**1. At "the ionisation energy": the zero of energy.** Take $N$ nonrelativistic electrons bound to one fixed nucleus of charge $Z$ at the origin, in atomic units (energies in hartree, lengths in bohr). Measure the ground-state energy $E(N)$ from the state in which all particles are at rest and infinitely far apart. The ionisation energy and the electron affinity are

$$I=E(N-1)-E(N),\qquad A=E(N)-E(N+1),\tag{1}$$

and $I>0$ is assumed. The theorem follows from computing the decay of the density twice, from the many-electron equation and from the orbital equations. In statements about decay, densities are spherically averaged, and $\sim$ means equality at large $r$ up to a factor independent of $r$. Two premises serve both computations: large-distance expansions may be taken term by term in sums over states, and the amplitude of the slowest tail is not zero.

**2. At "decays exponentially": what fixes the exponent.** Let a function obey a one-electron equation with energy $\varepsilon$ in a potential $v_\infty-Q/r+O(r^{-2})$, with $\varepsilon<v_\infty$. Write a partial wave as $u(r)/r$. The centrifugal term is of order $r^{-2}$, so

$$\frac{u''}{u}=2(v_\infty-\varepsilon)-\frac{2Q}{r}+O(r^{-2}).$$

The form $u=r^\beta e^{-\kappa r}$ gives $u''/u=\kappa^2-2\beta\kappa/r+\beta(\beta-1)/r^2$. The constant terms fix $\kappa$, whose positive root is required for normalisation, and the $1/r$ terms fix $\beta=Q/\kappa$. The remainder is absorbed by a factor $1+O(1/r)$ in $u$. Hence

$$\frac{u}{r}\sim r^{Q/\kappa-1}e^{-\kappa r},\qquad \kappa=\sqrt{2(v_\infty-\varepsilon)}.\tag{2}$$

The exponent depends on the energy measured from $v_\infty$. The Coulomb tail enters the power of $r$.

Both computations involve coupled equations, so one more step is needed. Let a second function, of lower energy $\varepsilon'<\varepsilon$, be driven by a source equal to $O(r^{-2})$ times the function (2). On a tail with exponent $\kappa$, the operator $-\tfrac12\nabla^2+v-\varepsilon'$ acts to leading order as the number

$$-\tfrac12\kappa^2+v_\infty-\varepsilon'=\varepsilon-\varepsilon'>0.$$

The driven part of the second function is therefore $O(r^{-2})$ times (2), and its free part decays with an exponent larger than $\kappa$. Neither part changes the leading tail. Couplings of order $r^{-2}$ among functions of equal energy belong to the remainder already absorbed in (2).

**3. At "the density decays as $\exp(-2\sqrt{2I}\,r)$": where $I$ enters.** Let $\mathbf x$ denote position and spin, with spin summed in every integral over $\mathbf x$. Expand the ground state in the complete orthonormal eigenstates $\Psi_k$ of the $(N-1)$-electron system, whose energies are $E_k$:

$$\Psi(\mathbf x,\mathbf x_2,\dots,\mathbf x_N)=\frac1{\sqrt N}\sum_k g_k(\mathbf x)\,\Psi_k(\mathbf x_2,\dots,\mathbf x_N).$$

The sum includes the continuum. Assume that the lowest level, $E_0=E(N-1)$, is separated from the rest by a gap. Orthonormality gives the density as $n=\sum_{\rm spin}\sum_k|g_k|^2$.

The Hamiltonian is that of electrons $2,\dots,N$, plus $\hat h=-\tfrac12\nabla^2-Z/r$ for the first electron, plus the repulsion between the first electron and the others. Projecting the Schrödinger equation on $\Psi_k$ gives

$$\hat h\,g_k+\sum_l W_{kl}\,g_l=-I_k\,g_k,\qquad W_{kl}(\mathbf r)=\Big\langle\Psi_k\Big|\sum_{j=2}^N\frac1{|\mathbf r-\mathbf r_j|}\Big|\Psi_l\Big\rangle,$$

with $I_k=E_k-E(N)$. A difference of total energies thus stands in the place of a one-electron energy.

The multipole expansion gives $W_{kl}=(N-1)\delta_{kl}/r+O(r^{-2})$, because the monopole term is proportional to the overlap of $\Psi_k$ and $\Psi_l$. Comment 2 then applies with $v_\infty=0$ and $Q=Z-N+1$, the charge left behind. The highest of the energies $-I_k$ is $-I_0=-I$, so $g_0$ supplies the leading tail. Squaring it gives

$$n(r)\sim r^{2Q/\kappa-2}e^{-2\kappa r},\qquad \kappa=\sqrt{2I}.\tag{3}$$

**4. At "generalised Kohn–Sham": which equations are meant.** Split the repulsion at separation $s$ with a range parameter $\omega$:

$$\frac1s=w^{\rm lr}(s)+w^{\rm sr}(s),\qquad w^{\rm lr}=\frac{1-e^{-\omega s}}{s},\qquad w^{\rm sr}=\frac{e^{-\omega s}}{s}.$$

Values of $\omega$ below refer to this Yukawa split. For orthonormal spin orbitals $\phi_i$ with occupations $f_i$ and density $n=\sum_{\rm spin}\sum_i f_i|\phi_i|^2$, define

$$E=\sum_i f_i\langle\phi_i|\hat h|\phi_i\rangle+U[n]-\frac12\sum_{ij}f_if_jK_{ij}+E_{\rm xc}^{\rm sr}[n_\uparrow,n_\downarrow].\tag{4}$$

Here $U$ is the Hartree energy of the full interaction, and $E_{\rm xc}^{\rm sr}$ is an $\omega$-dependent density functional for short-range exchange and for correlation. The long-range Fock integrals are

$$K_{ij}=\int\phi_i^*\phi_jV_{ji}\,d\mathbf x,\qquad V_{ji}(\mathbf r)=\int\phi_j^*(\mathbf x')\phi_i(\mathbf x')\,w^{\rm lr}(|\mathbf r-\mathbf r'|)\,d\mathbf x'.$$

Making (4) stationary gives the generalised Kohn–Sham equations

$$\big(\hat h+v_U+v_{\rm xc}^{\rm sr}\big)\phi_i-\sum_jf_jV_{ji}\,\phi_j=\varepsilon_i\phi_i,\tag{5}$$

where $v_U$ and $v_{\rm xc}^{\rm sr}$ are the functional derivatives of $U$ and $E_{\rm xc}^{\rm sr}$. At integer $N$ the $N$ lowest orbitals are taken to have $f_i=1$ and the others $f_i=0$. The label H marks the highest occupied orbital.

**5. At "the highest orbital dominates": the Fock term is nonlocal.** The Fock terms with $j\ne i$ in (5) can couple orbitals of equal spin. Take $\omega>0$, and assume $v_{\rm xc}^{\rm sr}=v_\infty+O(r^{-2})$, with one constant for both spins and all directions and with $\varepsilon_{\rm H}<v_\infty$.

Far from the nucleus $w^{\rm lr}$ tends to the Coulomb kernel, so orthonormality gives $V_{ji}=\delta_{ij}/r+O(r^{-2})$. Also $v_U=N/r+O(r^{-2})$. For an occupied orbital the nuclear, Hartree and diagonal Fock terms add to

$$-\frac Zr+\frac Nr-\frac1r=-\frac Qr.$$

The off-diagonal Fock terms are couplings of order $r^{-2}$, the case treated in comment 2. A lower orbital can inherit the exponent of $\phi_{\rm H}$, but with at least two more inverse powers of $r$. The orbital density therefore obeys

$$n(r)\sim r^{2Q/\kappa_{\rm H}-2}e^{-2\kappa_{\rm H}r},\qquad \kappa_{\rm H}=\sqrt{2(v_\infty-\varepsilon_{\rm H})}.\tag{6}$$

**6. At "matching the decays": the two remaining premises.** First, suppose that $E_{\rm xc}^{\rm sr}$ is such that (5) reproduces the many-electron ground-state density. Then (3) and (6) describe one function. Taking the limit of $-\ln n/(2r)$ in each removes the powers and prefactors and leaves $\kappa_{\rm H}=\kappa$, that is,

$$\varepsilon_{\rm H}=v_\infty-I.$$

The density cannot determine $v_\infty$. Adding $c\int n\,d\mathbf r$ to $E_{\rm xc}^{\rm sr}$ raises $v_\infty$ and every eigenvalue by the constant $c$ and leaves the orbitals unchanged. The second premise fixes this freedom: the potential vanishes at infinity, $v_\infty=0$. The result is the ionisation potential theorem,

$$\boxed{\varepsilon_{\rm H}=-I=E(N)-E(N-1).}\tag{7}$$

With $\kappa_{\rm H}=\kappa$ the powers of $r$ in (3) and (6) agree as well, because the long-range Fock term supplies the $-1/r$ that turns the net charge $Z-N$ into $Q$.

**7. At "optimal tuning": a theorem becomes a condition.** For an approximate $E_{\rm xc}^{\rm sr}$ the first premise of comment 6 is not guaranteed, so (7) does not follow. It can be imposed on the functional's own energies. Let $E(N;\omega)$ be the self-consistent minimum of (4), and define

$$I(N;\omega)=E(N-1;\omega)-E(N;\omega),$$

with the same $\omega$ in both terms. Optimal tuning chooses $\omega=\omega^*$ such that

$$\boxed{\Delta_N(\omega)\equiv\varepsilon_{\rm H}(N;\omega)+I(N;\omega)=0.}\tag{8}$$

No measured energy enters (8). The equation contains $Z$ and $N$, so its root belongs to the system for which it is solved.

Under the shift of comment 6, $\varepsilon_{\rm H}$ rises by $c$ and $E(N;\omega)$ by $cN$. Thus $I(N;\omega)$ falls by $c$ and $\Delta_N$ is unchanged. Equation (8) therefore makes two outputs of one functional agree, and it does not imply that either equals the many-electron value.

**8. At "the eigenvalue is a slope": what $\Delta_N$ measures.** Give $\phi_{\rm H}$ an occupation $f$ between 0 and 1, and call the self-consistent energy at fixed $\omega$ $\mathcal E(f)$. Assume that this solution joins the $(N-1)$- and $N$-electron ground states differentiably, and that $\mathcal E''$ is integrable.

The derivative of $\mathcal E$ has two parts. By (5), the change of the orbitals contributes $\sum_if_i\varepsilon_i\,d\langle\phi_i|\phi_i\rangle/df$, which vanishes because they stay normalised. The explicit dependence of (4) on $f$ gives

$$\mathcal E'(f)=\langle\phi_{\rm H}|\hat h+v_U+v_{\rm xc}^{\rm sr}|\phi_{\rm H}\rangle-\sum_jf_jK_{{\rm H}j}=\varepsilon_{\rm H}(f).$$

This is Janak's theorem for the functional (4). Since $I(N;\omega)=\mathcal E(0)-\mathcal E(1)$, integration by parts yields

$$\Delta_N=\mathcal E'(1)-\big[\mathcal E(1)-\mathcal E(0)\big]=\int_0^1f\,\mathcal E''(f)\,df.\tag{9}$$

Tuning equates the slope at the end of the segment with the slope of the chord. A straight segment satisfies (8), and so does a curved one whose curvature averages to zero with the weight $f$.

**9. At "solve for $\omega$": why there is a root.** At fixed orbitals the Hartree and Fock terms of (4) contain $f^2$ in the combination $\tfrac12f^2(J-J^{\rm lr})=\tfrac12f^2J^{\rm sr}$. Here $J$, $J^{\rm lr}$ and $J^{\rm sr}$ are the self-repulsion integrals of $|\phi_{\rm H}|^2$ with the three kernels.

Assume that $E_{\rm xc}^{\rm sr}$ vanishes as $\omega\to\infty$. Since $J^{\rm sr}$ vanishes too, the energy at fixed orbitals becomes linear in $f$, and removing the electron without relaxation costs $-\varepsilon_{\rm H}$. By the variational principle, relaxation lowers the energy of the remaining electrons by some $R\ge0$. Hence $I(N;\infty)=-\varepsilon_{\rm H}-R$ and

$$\Delta_N(\infty)=-R.$$

If $\mathcal E''>0$ at $\omega=0$, then (9) gives $\Delta_N(0)>0$. If in addition $R>0$ and $\Delta_N$ is continuous in $\omega$, the intermediate value theorem gives a finite positive root. These three conditions are sufficient for tuning to have a solution.

**10. At "apply it also to $N+1$": two conditions on one parameter.** Assume that the added electron is bound, $A>0$, so that the preceding steps hold for $N+1$ electrons. By (1), the ionisation energy of that system is the affinity of the $N$-electron system: $I(N+1;\omega)=A(N;\omega)$. Subtracting the definitions of $\Delta_N$ and $\Delta_{N+1}$ gives

$$\varepsilon_{\rm H}(N+1;\omega)-\varepsilon_{\rm H}(N;\omega)=I(N;\omega)-A(N;\omega)+\Delta_{N+1}-\Delta_N.\tag{10}$$

If both tuning conditions hold at one $\omega$, then

$$\boxed{\varepsilon_{\rm H}(N+1)-\varepsilon_{\rm H}(N)=I-A,}\tag{11}$$

with $I$ and $A$ those of the tuned functional. Two equations in one unknown need not have a common root. For any $\omega$, the Cauchy–Schwarz inequality bounds the error of (11) by $[2(\Delta_N^2+\Delta_{N+1}^2)]^{1/2}$, so minimising the sum of squares minimises this bound.

Both eigenvalues in (11) belong to occupied orbitals, in two different systems. The lowest unoccupied eigenvalue $\varepsilon_{\rm L}(N)$ is the slope at the start of the segment from $N$ to $N+1$. On that segment

$$\varepsilon_{\rm H}(N+1)-\varepsilon_{\rm L}(N)=\int_0^1\mathcal E''(f)\,df.$$

Replacing $\varepsilon_{\rm H}(N+1)$ by $\varepsilon_{\rm L}(N)$ in (11) thus requires the unweighted mean curvature to vanish, a condition distinct from the vanishing of (9).

**11. At the numbers: the anion H⁻.** Take $Z=1$, $N=2$ and the given $I$ = 0.754 eV, or 0.0277 hartree. Then $Q=0$, and (3) reads $n\sim e^{-2\kappa r}/r^2$ with $\kappa$ = 0.235 bohr⁻¹. The exponential factor falls by $e$ over 0.112 nm. Under the premises of comment 6, $\varepsilon_{\rm H}$ = −0.754 eV.

To carry out the tuning, use a model in which both spins share the orbital $(\zeta^3/\pi)^{1/2}e^{-\zeta r}$, with occupations $f_\uparrow$ and $f_\downarrow$ and with $\zeta$ chosen to minimise the energy. For this orbital $\langle\hat h\rangle=\tfrac12\zeta^2-\zeta$. Its density has the Fourier transform $(1+q^2/4\zeta^2)^{-2}$, and $w^{\rm sr}$ has the transform $4\pi/(q^2+\omega^2)$, so

$$J^{\rm sr}(\zeta,\omega)=\frac2\pi\int_0^\infty\frac{q^2\,dq}{(q^2+\omega^2)(1+q^2/4\zeta^2)^4}=\frac\zeta8\,\frac{t^2+4t+5}{(1+t)^4},\qquad t=\frac{\omega}{2\zeta}.$$

The integrand decreases with $\omega$, so $J^{\rm sr}$ falls monotonically from $J=5\zeta/8$ to zero.

The model has two assumed terms. Short-range exchange is $-\tfrac12J^{\rm sr}\sum_\sigma f_\sigma^{4/3}$, which cancels the short-range self-repulsion at integer occupations and scales with occupation as $\int n_\sigma^{4/3}d\mathbf r$ does. Correlation is $-e_cf_\uparrow f_\downarrow$, with a constant $e_c$. Adding the Hartree energy $\tfrac12(f_\uparrow+f_\downarrow)^2J$ and the Fock energy $-\tfrac12(J-J^{\rm sr})\sum_\sigma f_\sigma^2$ gives

$$E=(f_\uparrow+f_\downarrow)\big(\tfrac12\zeta^2-\zeta\big)+f_\uparrow f_\downarrow\big(\tfrac58\zeta-e_c\big)+\tfrac12J^{\rm sr}\sum_\sigma\big(f_\sigma^2-f_\sigma^{4/3}\big).\tag{12}$$

The last term vanishes at integer occupations. The atom then has $\zeta=1$ and $E=-\tfrac12$, and the anion has $\zeta=\zeta_2=11/16$ and $E=-\zeta_2^2-e_c$. Hence $I(2;\omega)=\zeta_2^2+e_c-\tfrac12$ for every $\omega$. Setting this equal to the given $I$ fixes $e_c$ = 1.50 eV.

The model's eigenvalue is defined as the slope of comment 8. Because (12) is stationary in $\zeta$, it is the partial derivative with respect to $f_\downarrow$ at $f_\uparrow=f_\downarrow=1$. Using $\tfrac58=2(1-\zeta_2)$,

$$\varepsilon_{\rm H}(2;\omega)=\zeta_2-\tfrac32\zeta_2^2-e_c+\tfrac13J^{\rm sr}(\zeta_2,\omega),$$

$$\Delta_2(\omega)=\tfrac13J^{\rm sr}(\zeta_2,\omega)-\tfrac12(1-\zeta_2)^2.$$

The subtracted term is the relaxation energy $R$ = 1.33 eV, released when the remaining electron's exponent changes from $\zeta_2$ to 1. Since $\Delta_2$ is positive at $\omega=0$ and falls monotonically to $-R$, it has a single root, $\omega^*$ = 0.571 bohr⁻¹. In the table, $\kappa_{\rm H}$ is the decay constant that (6) assigns to each eigenvalue when $v_\infty=0$; it is distinct from the variational exponent $\zeta_2$.

| $\omega$ (bohr⁻¹) | $\varepsilon_{\rm H}(2;\omega)$ (eV) | $\Delta_2$ (eV) | $\kappa_{\rm H}$ (bohr⁻¹) |
|---|---|---|---|
| 0 | 1.81 | 2.57 | no real value |
| 0.571 | −0.754 | 0 | 0.235 |
| $\infty$ | −2.08 | −1.33 | 0.391 |

All three rows share one ionisation energy, yet the first eigenvalue is positive and the last gives too fast a decay. The constant $e_c$ cancels from $\Delta_2$. The agreement of the tuned eigenvalue with the model's $-I(2;\omega)$ comes from tuning, and its agreement with the given value comes from the choice of $e_c$.

For the gap, take $N=1$, so that $A$ is the ionisation energy of H⁻ and $I-A$ = 12.9 eV. The slope of (12) in $f_\uparrow$ at $f_\uparrow=1$, $f_\downarrow=0$ is $-\tfrac12+\tfrac13J^{\rm sr}(1,\omega)$. Thus $\Delta_1=\tfrac13J^{\rm sr}(1,\omega)$ is positive at every finite $\omega$, and the two conditions have no common root in this model. At $\omega^*$, $\Delta_1$ = 2.59 eV, and (10) gives $\varepsilon_{\rm H}(2)-\varepsilon_{\rm H}(1)$ = 10.3 eV.

How close can one $\omega$ come to tuning both the anion and the atom? The plot shows $\Delta_2$ and $\Delta_1$ of the model (12), with $Z=1$, against $\omega$ on a logarithmic axis: $\Delta_2$ falls from 2.57 eV through zero at $\omega^*$ = 0.571 bohr⁻¹ towards $-R$, while $\Delta_1$ reaches zero only as $\omega\to\infty$. By (10), the vertical distance between the curves is the amount by which $\varepsilon_{\rm H}(2)-\varepsilon_{\rm H}(1)$ falls short of $I-A$, and it stays open over the whole range, tending to $R$ = 1.33 eV at large $\omega$.

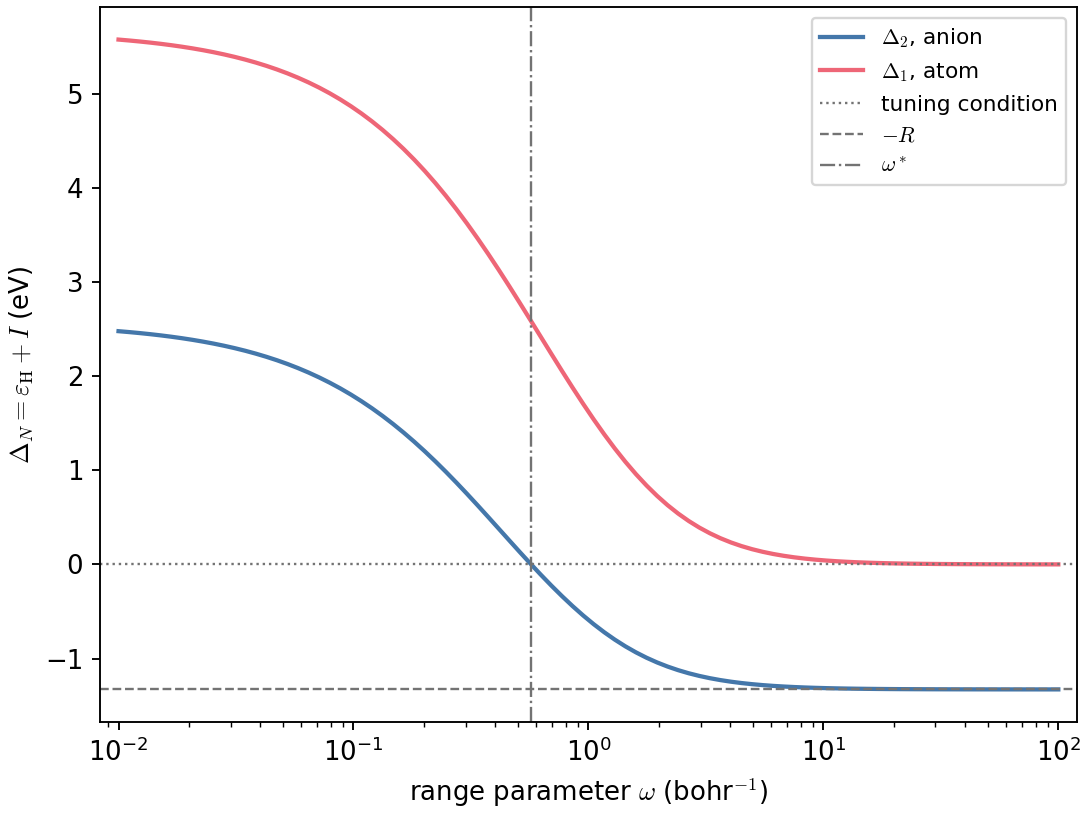

The slope at the start of the segment from H to H⁻ is $\tfrac18-e_c$, or 1.90 eV, against −0.754 eV at its end. The model's tuned segment therefore satisfies (8) while remaining curved.